\section*{Where do the multi-set MCTDH equations come from, and how do they reduce to the single-set ones?}

\textbf{Question.} I want to propagate a nuclear wavepacket on coupled diabatic electronic states, with the 18 vibrations of the butatriene cation in mind. In the multi-set form of the multiconfiguration time-dependent Hartree (MCTDH) method, every electronic state carries its own time-dependent basis functions. How do the equations of motion follow from the variational principle?

Three things puzzle me. Functions belonging to different states are not orthogonal, so why does no inverse overlap matrix appear? Why is the trace of the density matrix a population rather than 1? And do I get the single-set equations by dropping the state label on the functions? An example with numbers would help.

\bigskip
\textbf{Answer.}

\subsection*{Premises}

Put $\hbar=1$, so that frequencies are energies; in the numerical example, rates are obtained by dividing by $\hbar$.

\textbf{(i) Hamiltonian.} There are $f$ nuclear coordinates $q_1,\dots,q_f$, with volume element $dq_1\cdots dq_f$, and a finite number of orthonormal electronic states $|a\rangle$. These are diabatic, meaning that the nuclear kinetic energy $T$ does not act on them:
\begin{equation}
H=\sum_{a,b}|a\rangle H^{ab}\langle b|,\qquad H^{ab}=T\delta_{ab}+W^{ab}(q),\qquad (H^{ab})^\dagger=H^{ba}.
\end{equation}
$H$ is self-adjoint and independent of time. All functions are taken to be smooth in time and to lie in the domain of $H$.

\textbf{(ii) Ansatz.} The wavefunction, normalised at $t=0$, is
\begin{equation}\label{ansatz}
\Psi=\sum_a\Psi^a|a\rangle,\qquad \Psi^a=\sum_J A^a_J\,\Phi^a_J,\qquad \Phi^a_J=\prod_{\kappa=1}^f\varphi^a_{\kappa j_\kappa}(q_\kappa,t).
\end{equation}
Here $J=(j_1,\dots,j_f)$ labels a configuration, and $j_\kappa$ runs from 1 to $n^a_\kappa$, a number that may differ from state to state. The coefficients $A^a_J$ and the single-particle functions (SPFs) $\varphi^a_{\kappa j}$ both depend on time. The SPFs of one mode and one state are orthonormal:
\begin{equation}\label{ortho}
\langle\varphi^a_{\kappa j}|\varphi^a_{\kappa l}\rangle=\delta_{jl}.
\end{equation}
No relation is imposed between the SPFs of different states.

\textbf{(iii) Dynamics.} The motion obeys the Dirac--Frenkel variational principle,
\begin{equation}\label{DF}
\langle\delta\Psi|\,i\dot\Psi-H\Psi\rangle=0,
\end{equation}
for every first-order change $\delta\Psi$ that the ansatz permits. These changes form the tangent space at $\Psi$.

\textbf{(iv) Regularity.} The density matrices defined in Step 2 are invertible during the time interval considered.

An unmarked bracket is a full scalar product, antilinear in its first member. A bracket marked $\bar\kappa$ is integrated over all nuclear coordinates except $q_\kappa$.

\subsection*{Step 1: Remove the redundancy}

The representation \eqref{ansatz} is not unique. For one mode and one state, replace $\varphi_j$ by $\sum_l\varphi_lU_{lj}$ with a unitary matrix $U(t)$, and apply $U^{-1}$ to the corresponding index of $A^a$. This leaves $\Psi$ unchanged, so a principle that involves $\Psi$ alone cannot determine $U$, and we are free to choose it.

Differentiating \eqref{ortho} shows that $G_{jl}=\langle\varphi_j|\dot\varphi_l\rangle$ is anti-Hermitian. The transformation turns $G$ into $U^\dagger GU+U^\dagger\dot U$. Choose $U$ as the solution of $\dot U=-GU$ with $U(0)=1$. It stays unitary because $G$ is anti-Hermitian, and it makes the new $G$ vanish. Without loss of generality we may therefore impose, for each mode and state,
\begin{equation}\label{gauge}
\langle\varphi^a_{\kappa j}|\dot\varphi^a_{\kappa l}\rangle=0.
\end{equation}
Motion within the space spanned by a set of SPFs is now carried by the coefficients. The orthogonal projector on that space is
\begin{equation}
P^a_\kappa=\sum_{j=1}^{n^a_\kappa}|\varphi^a_{\kappa j}\rangle\langle\varphi^a_{\kappa j}|.
\end{equation}

\subsection*{Step 2: Single-hole functions, densities and mean fields}

Single out mode $\kappa$. Write $J'$ for the remaining $f-1$ indices and $A^a_{J'j}$ for the coefficient with $j_\kappa=j$. Collecting the terms that multiply each SPF gives
\begin{equation}\label{hole}
\Psi^a=\sum_j\varphi^a_{\kappa j}\,\Psi^a_{\kappa j},\qquad \Psi^a_{\kappa j}=\sum_{J'}A^a_{J'j}\prod_{\nu\ne\kappa}\varphi^a_{\nu j_\nu}.
\end{equation}
The single-hole function $\Psi^a_{\kappa j}$ does not depend on $q_\kappa$. Define the density matrix and the mean fields by
\begin{equation}\label{rho}
(\rho^a_\kappa)_{jl}=\langle\Psi^a_{\kappa j}|\Psi^a_{\kappa l}\rangle_{\bar\kappa}=\sum_{J'}A^{a*}_{J'j}A^a_{J'l},
\end{equation}
\begin{equation}\label{mf}
\langle H\rangle^{ab}_{\kappa,jl}=\langle\Psi^a_{\kappa j}|H^{ab}|\Psi^b_{\kappa l}\rangle_{\bar\kappa}.
\end{equation}
The second form of \eqref{rho} uses \eqref{ortho}. As a matrix of scalar products, $\rho^a_\kappa$ is Hermitian and positive semidefinite. The mean field is an $n^a_\kappa\times n^b_\kappa$ matrix whose entries are operators acting on $q_\kappa$.

With this notation the product rule applied to \eqref{ansatz} reads
\begin{equation}\label{dot}
\dot\Psi^a=\sum_J\dot A^a_J\Phi^a_J+\sum_{\nu=1}^f\sum_l\dot\varphi^a_{\nu l}\,\Psi^a_{\nu l}.
\end{equation}

\subsection*{Step 3: The allowed variations}

Changing one coefficient, or changing one SPF by a function $\chi(q_\kappa)$, produces respectively
\begin{equation}\label{var}
\delta\Psi\propto\Phi^a_J|a\rangle,\qquad \delta\Psi=\chi\,\Psi^a_{\kappa j}|a\rangle.
\end{equation}
The function $\chi$ may be left unrestricted in spite of \eqref{ortho}. Its part $(1-P^a_\kappa)\chi$ preserves orthonormality to first order. Its part $P^a_\kappa\chi$ gives a linear combination of the $\Phi^a_J|a\rangle$, which is already a variation of the first kind. No Lagrange multipliers are needed, and the tangent space is the complex linear span of the vectors \eqref{var}.

Each of these vectors lies in a single electronic state. Since $\langle a|b\rangle=\delta_{ab}$, the principle \eqref{DF} separates into one condition per state:
\begin{equation}\label{DFa}
\Big\langle\delta\Psi^a\Big|\,i\dot\Psi^a-\sum_bH^{ab}\Psi^b\Big\rangle=0.
\end{equation}
The time derivative in \eqref{DFa} involves state $a$ alone. This answers your first question: the electronic factors make configurations of different states orthogonal, whatever their nuclear overlap, so no overlap between sets multiplies a time derivative.

\subsection*{Step 4: Equation for the coefficients}

Put $\delta\Psi^a=\Phi^a_J$ in \eqref{DFa} and insert \eqref{dot}. The first sum in \eqref{dot} gives $\dot A^a_J$ by orthonormality. Every term of the second sum contains a factor $\langle\varphi^a_{\nu j_\nu}|\dot\varphi^a_{\nu l}\rangle$, which vanishes by \eqref{gauge}. Hence
\begin{equation}\label{eomA}
\boxed{\,i\dot A^a_J=\sum_b\sum_L\langle\Phi^a_J|H^{ab}|\Phi^b_L\rangle\,A^b_L\,}
\end{equation}
The overlaps between sets enter on the right. A product term $\prod_\kappa h_\kappa$ in $H^{ab}$ has the matrix element $\prod_\kappa\langle\varphi^a_{\kappa j_\kappa}|h_\kappa|\varphi^b_{\kappa l_\kappa}\rangle$. A mode with $h_\kappa=1$ contributes a Kronecker delta if $a=b$, and an overlap integral if $a\ne b$.

For the next step, multiply \eqref{eomA} by $\Phi^a_J$ and sum over $J$. Because $\sum_J|\Phi^a_J\rangle\langle\Phi^a_J|$ is the product of the one-mode projectors,
\begin{equation}\label{proj}
i\sum_J\dot A^a_J\Phi^a_J=\Big(\prod_\nu P^a_\nu\Big)\sum_bH^{ab}\Psi^b.
\end{equation}

\subsection*{Step 5: Equation for the single-particle functions}

Put $\delta\Psi^a=\chi\Psi^a_{\kappa j}$ in \eqref{DFa}. Since $\chi$ is arbitrary, the function of $q_\kappa$ that it multiplies must vanish:
\begin{equation}\label{cond}
\langle\Psi^a_{\kappa j}|\,i\dot\Psi^a\rangle_{\bar\kappa}=\sum_b\langle\Psi^a_{\kappa j}|H^{ab}\Psi^b\rangle_{\bar\kappa}\equiv F^a_{\kappa j}.
\end{equation}
On the right, expand $\Psi^b$ by \eqref{hole} and use \eqref{mf}:
\begin{equation}\label{force}
F^a_{\kappa j}=\sum_b\sum_{l=1}^{n^b_\kappa}\langle H\rangle^{ab}_{\kappa,jl}\,\varphi^b_{\kappa l}.
\end{equation}
On the left, \eqref{dot} gives three kinds of term.

\emph{Coefficient terms.} These are given by \eqref{proj}. The projectors with $\nu\ne\kappa$ act to the left on $\Psi^a_{\kappa j}$ and leave it unchanged, because it is built from the functions on which they project. The projector $P^a_\kappa$ acts on the coordinate that is not integrated and can be taken outside the bracket. The result is $P^a_\kappa F^a_{\kappa j}$.

\emph{Derivatives of the SPFs of another mode, $\nu\ne\kappa$.} The integral over $q_\nu$ pairs $\dot\varphi^a_{\nu l}$ with an SPF of the same set, and gives zero by \eqref{gauge}.

\emph{Derivatives of the SPFs of mode $\kappa$.} These stand outside the integral, and \eqref{rho} gives $i\sum_l(\rho^a_\kappa)_{jl}\dot\varphi^a_{\kappa l}$.

Moving the coefficient terms to the right of \eqref{cond} yields
\begin{equation}\label{raw}
i\sum_l(\rho^a_\kappa)_{jl}\,\dot\varphi^a_{\kappa l}=(1-P^a_\kappa)F^a_{\kappa j}.
\end{equation}
By premise (iv) we can invert $\rho^a_\kappa$. Its entries are numbers, so they commute with the projector, and
\begin{equation}\label{eomphi}
\boxed{\,i\dot\varphi^a_{\kappa j}=(1-P^a_\kappa)\sum_{m}\big[(\rho^a_\kappa)^{-1}\big]_{jm}\sum_b\sum_{l}\langle H\rangle^{ab}_{\kappa,ml}\,\varphi^b_{\kappa l}\,}
\end{equation}
Equations \eqref{eomA} and \eqref{eomphi} are the multi-set MCTDH equations, valid under premises (i)--(iv) with the choice \eqref{gauge}. They preserve the constraints: the factor $1-P^a_\kappa$ makes each $\dot\varphi^a_{\kappa j}$ orthogonal to its own set, so the scalar products in \eqref{ortho} stay constant.

\subsection*{Step 6: Populations, conservation laws and error}

Taking the trace of \eqref{rho} answers your second question:
\begin{equation}\label{trace}
\operatorname{tr}\rho^a_\kappa=\sum_J|A^a_J|^2=\langle\Psi^a|\Psi^a\rangle\equiv w_a.
\end{equation}
For every mode the trace is the diabatic population $w_a$, because $\rho^a_\kappa$ is built from the component $\Psi^a$, whose norm is not 1. An empty state has $\rho^a_\kappa=0$ and $F^a_{\kappa j}=0$. It violates premise (iv), and \eqref{raw} then reads $0=0$ and leaves its SPFs undetermined at that instant.

From \eqref{eomA},
\begin{equation}\label{pop}
\dot w_a=2\operatorname{Re}\sum_JA^{a*}_J\dot A^a_J=2\operatorname{Im}\sum_{b\ne a}\langle\Psi^a|H^{ab}|\Psi^b\rangle.
\end{equation}
The term $b=a$ is real and has dropped out. The brackets for $(a,b)$ and $(b,a)$ are complex conjugates, so their imaginary parts cancel in the sum over $a$, and $\sum_aw_a=1$ is conserved.

The vector $\dot\Psi$ belongs to the tangent space. Using it in \eqref{DF} gives $\langle\dot\Psi|H\Psi\rangle=i\|\dot\Psi\|^2$, which is purely imaginary. The energy is therefore conserved:
\begin{equation}
\frac{d}{dt}\langle\Psi|H|\Psi\rangle=2\operatorname{Re}\langle\dot\Psi|H\Psi\rangle=0.
\end{equation}

Equation \eqref{DF} also says that $i\dot\Psi$ is the orthogonal projection of $H\Psi$ on the tangent space. Call the residual $R=i\dot\Psi-H\Psi$, and let $\Psi_{\rm S}$ solve the Schr\"odinger equation with the same initial value. The difference $D=\Psi-\Psi_{\rm S}$ obeys $i\dot D=HD+R$ with $D(0)=0$, so
\begin{equation}\label{err}
D(t)=-i\int_0^te^{-iH(t-s)}R(s)\,ds,\qquad \|D(t)\|\le\int_0^t\|R(s)\|\,ds.
\end{equation}
To first order in $t$, the error is $\|D\|=\|R(0)\|\,t$.

\subsection*{Step 7: The single-set equations}

Dropping the state label on the SPFs in \eqref{eomphi} would leave one equation per electronic state for the same function, and these equations need not agree. The constraint $\varphi^a_{\kappa j}=\varphi_{\kappa j}$ has to be imposed before the variation.

Changing a shared SPF changes all electronic components at once:
\begin{equation}
\delta\Psi=\chi\sum_a\Psi^a_{\kappa j}|a\rangle.
\end{equation}
The separate conditions \eqref{cond} are thus replaced by their sum over $a$. Step 4 and the evaluation of the terms in Step 5 are unchanged, and the projector $P_\kappa$ is now common to all states. Summing \eqref{raw} and inverting gives
\begin{equation}\label{single}
i\dot\varphi_{\kappa j}=(1-P_\kappa)\sum_{m,l}\big[\rho_\kappa^{-1}\big]_{jm}\sum_{a,b}\langle H\rangle^{ab}_{\kappa,ml}\,\varphi_{\kappa l},\qquad \rho_\kappa=\sum_a\rho^a_\kappa,
\end{equation}
with $\operatorname{tr}\rho_\kappa=1$. This argument works mode by mode. Applied to every mode, it gives the single-set method, consisting of \eqref{eomA} and \eqref{single}.

At an instant when the sets of mode $\kappa$ coincide, comparison of \eqref{raw} with \eqref{single} shows that the shared velocity is the density-weighted mean of the multi-set velocities. With the SPFs arranged in columns,
\begin{equation}\label{mean}
\dot{\boldsymbol\varphi}_\kappa=\rho_\kappa^{-1}\sum_a\rho^a_\kappa\,\dot{\boldsymbol\varphi}^a_\kappa.
\end{equation}

A given multi-set wavefunction can be rewritten in single-set form by taking, for each mode, an orthonormal basis of the joint span of all its sets. No smaller space will do. By \eqref{hole} and \eqref{rho}, $\langle\Psi^a_{\kappa j}|\Psi^a\rangle_{\bar\kappa}=\sum_l(\rho^a_\kappa)_{jl}\varphi^a_{\kappa l}$. The left side lies in any shared space that represents $\Psi$, and since $\rho^a_\kappa$ is invertible, so does each $\varphi^a_{\kappa l}$.

\subsection*{Illustration: an 18-mode model for the butatriene cation}

Take two states, I and II, and 18 dimensionless modes with $p_\kappa=-i\partial/\partial q_\kappa$:
\begin{equation}
\begin{aligned}
H^{aa}&=E_a+\sum_{\kappa=1}^{18}\frac{\omega_\kappa}{2}(p_\kappa^2+q_\kappa^2)+k_a\sum_{\kappa=1}^{17}q_\kappa,\\
H^{\rm I,II}&=H^{\rm II,I}=\lambda q_{18},\qquad k_{\rm I}=-k_{\rm II}=k.
\end{aligned}
\end{equation}
The eigenvalues of the potential matrix differ by $[(E_{\rm I}-E_{\rm II}+2k\sum_{\kappa\le17}q_\kappa)^2+4\lambda^2q_{18}^2]^{1/2}$, so the surfaces intersect conically where both terms vanish.

This form and all its parameters are assumed, and the results are those of the model rather than of the molecule. For the 17 tuning modes let $\omega_\kappa=\omega_0+\kappa\,\Delta\omega$, with $\omega_0$ = 50 meV and $\Delta\omega$ = 15 meV. Let $\omega_{18}$ = 100 meV, $k$ = 20 meV and $\lambda$ = 100 meV. The energies $E_a$ drop out of the rates computed below.

We evaluate the equations of motion at $t=0$ for one configuration per state. Each SPF is a Gaussian $\pi^{-1/4}\exp[-(q_\kappa-x^a_\kappa)^2/2]$. In the tuning modes it sits at its own diabatic minimum, $x^a_\kappa=-k_a/\omega_\kappa$. In mode 18 both states have the same centre $x_c$ = 1. The coefficients are $A^{\rm I}=\sqrt{w_{\rm I}}$ and $A^{\rm II}=i\sqrt{w_{\rm II}}$, with $w_{\rm I}$ = 0.2 and $w_{\rm II}$ = 0.8.

\emph{Population transfer.} The overlap of the two Gaussians of a tuning mode, the total overlap and the coupling matrix element are
\begin{equation}
S_\kappa=e^{-k^2/\omega_\kappa^2},\qquad S=\prod_{\kappa=1}^{17}S_\kappa,\qquad V=\langle\Phi^{\rm I}|\lambda q_{18}|\Phi^{\rm II}\rangle=\lambda x_cS.
\end{equation}
This gives $S$ = 0.687 and $V$ = 68.7 meV. By \eqref{pop}, state I fills at the rate $\dot w_{\rm I}=2\sqrt{w_{\rm I}w_{\rm II}}\,V$, which is 0.0835 fs$^{-1}$.

\emph{Motion of the SPFs.} With one configuration, $\rho^a_\kappa=w_a$, and the mean field \eqref{mf} carries the factor $A^{a*}A^b$. If $b$ denotes the state other than $a$, the coupling term in \eqref{eomphi} is therefore multiplied by $r_a=A^b/A^a$, that is, by
\begin{equation}
r_{\rm I}=i\sqrt{w_{\rm II}/w_{\rm I}},\qquad r_{\rm II}=-i\sqrt{w_{\rm I}/w_{\rm II}}.
\end{equation}
In a tuning mode the Gaussian is an eigenfunction of its own diagonal mean field, so $1-P^a_\kappa$ removes that term. Averaging the coupling over the other modes gives $V/S_\kappa$, and $P^a_\kappa\varphi^b_\kappa=S_\kappa\varphi^a_\kappa$. In mode 18, projecting the oscillator term leaves $\omega_{18}x_c(q_{18}-x_c)\varphi^a_{18}$, and the averaged coupling is $\lambda Sq_{18}$. Thus
\begin{equation}\label{model}
\begin{aligned}
i\dot\varphi^a_\kappa&=r_aV\big(\varphi^b_\kappa/S_\kappa-\varphi^a_\kappa\big)\qquad(\kappa\le17),\\
i\dot\varphi^a_{18}&=(\omega_{18}x_c+r_a\lambda S)(q_{18}-x_c)\,\varphi^a_{18}.
\end{aligned}
\end{equation}
The mean position of an SPF moves at $\dot x=2\operatorname{Re}\langle\varphi|q|\dot\varphi\rangle$. Each Gaussian has variance $1/2$, and $\langle\varphi^a_\kappa|q_\kappa|\varphi^b_\kappa\rangle=0$ in a tuning mode because the two centres are opposite. Hence
\begin{equation}
\dot x^a_\kappa=-2x^a_\kappa V\operatorname{Im}r_a\quad(\kappa\le17),\qquad \dot x^a_{18}=\lambda S\operatorname{Im}r_a.
\end{equation}
In mode 1 the velocities are 0.128 fs$^{-1}$ on state I and 0.0321 fs$^{-1}$ on state II. Their ratio is $w_{\rm II}/w_{\rm I}$: the inverse density makes the less populated packet respond faster. Population transfer compensates this drift, since $\sum_a(\dot w_ax^a_\kappa+w_a\dot x^a_\kappa)=0$. That agrees with Ehrenfest's relation $d\langle q_\kappa\rangle/dt=\omega_\kappa\langle p_\kappa\rangle$, whose right side vanishes for real Gaussians.

In mode 18 the velocities are 0.209 fs$^{-1}$ on state I and −0.0522 fs$^{-1}$ on state II. Two sets that start equal therefore separate at once. A shared function would follow the mean \eqref{mean}, and its centre would be at rest at this instant, because $w_{\rm I}r_{\rm I}+w_{\rm II}r_{\rm II}=0$.

The population $w_{\rm I}=1-w_{\rm II}$ is varied in the figure, which shows the initial velocities $\dot x^a_{18}$ of the two SPFs at fixed $\lambda$ = 100 meV and $S$ = 0.687. They move in opposite directions at every population, whereas a shared function, following their density-weighted mean, would be at rest. The SPF of the less populated state is the faster one, and its speed grows as $w_a^{-1/2}$ when that state empties and premise (iv) is about to fail.

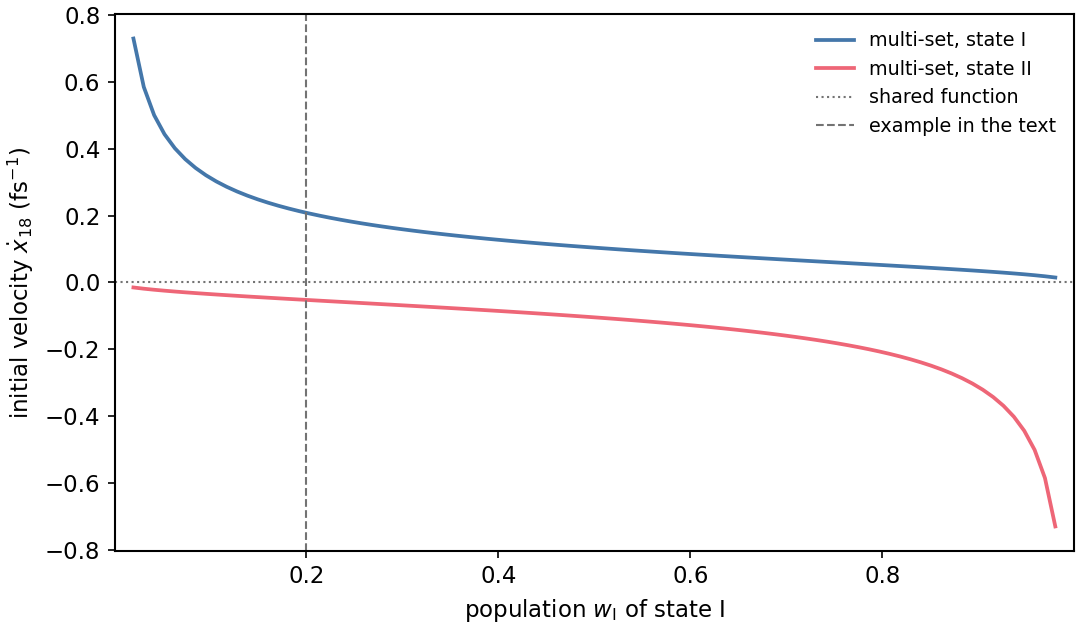

\emph{Error and size.} The tangent space of state $a$ is the orthogonal sum of the direction $\Phi^a$ and 18 spaces in which one SPF is replaced by a function orthogonal to it. It contains $H^{aa}\Phi^a$, since $H^{aa}$ is a sum of one-mode operators. The residual thus comes from the coupling term $\lambda A^bq_{18}\Phi^b$.

The function $q_{18}\Phi^b$ has squared norm $x_c^2+1/2$. Its projections have squared norms $x_c^2S^2$ along $\Phi^a$, $S^2/2$ in the space of mode 18, and $x_c^2S^2(S_\kappa^{-2}-1)$ in the space of tuning mode $\kappa$. Subtracting these and adding the two states with $w_{\rm I}+w_{\rm II}=1$ gives
\begin{equation}
\|R\|^2=\lambda^2\Big[\big(x_c^2+\tfrac12\big)(1-S^2)-x_c^2S^2\sum_{\kappa=1}^{17}\big(S_\kappa^{-2}-1\big)\Big].
\end{equation}
The result is $\|R\|$ = 64.8 meV, so by \eqref{err} the error of the one-configuration ansatz initially grows at 0.0985 fs$^{-1}$. This multi-set wavefunction has two coefficients. By Step 7, its single-set form needs two SPFs in each tuning mode and one in mode 18, which for the two states together makes 262144 coefficients.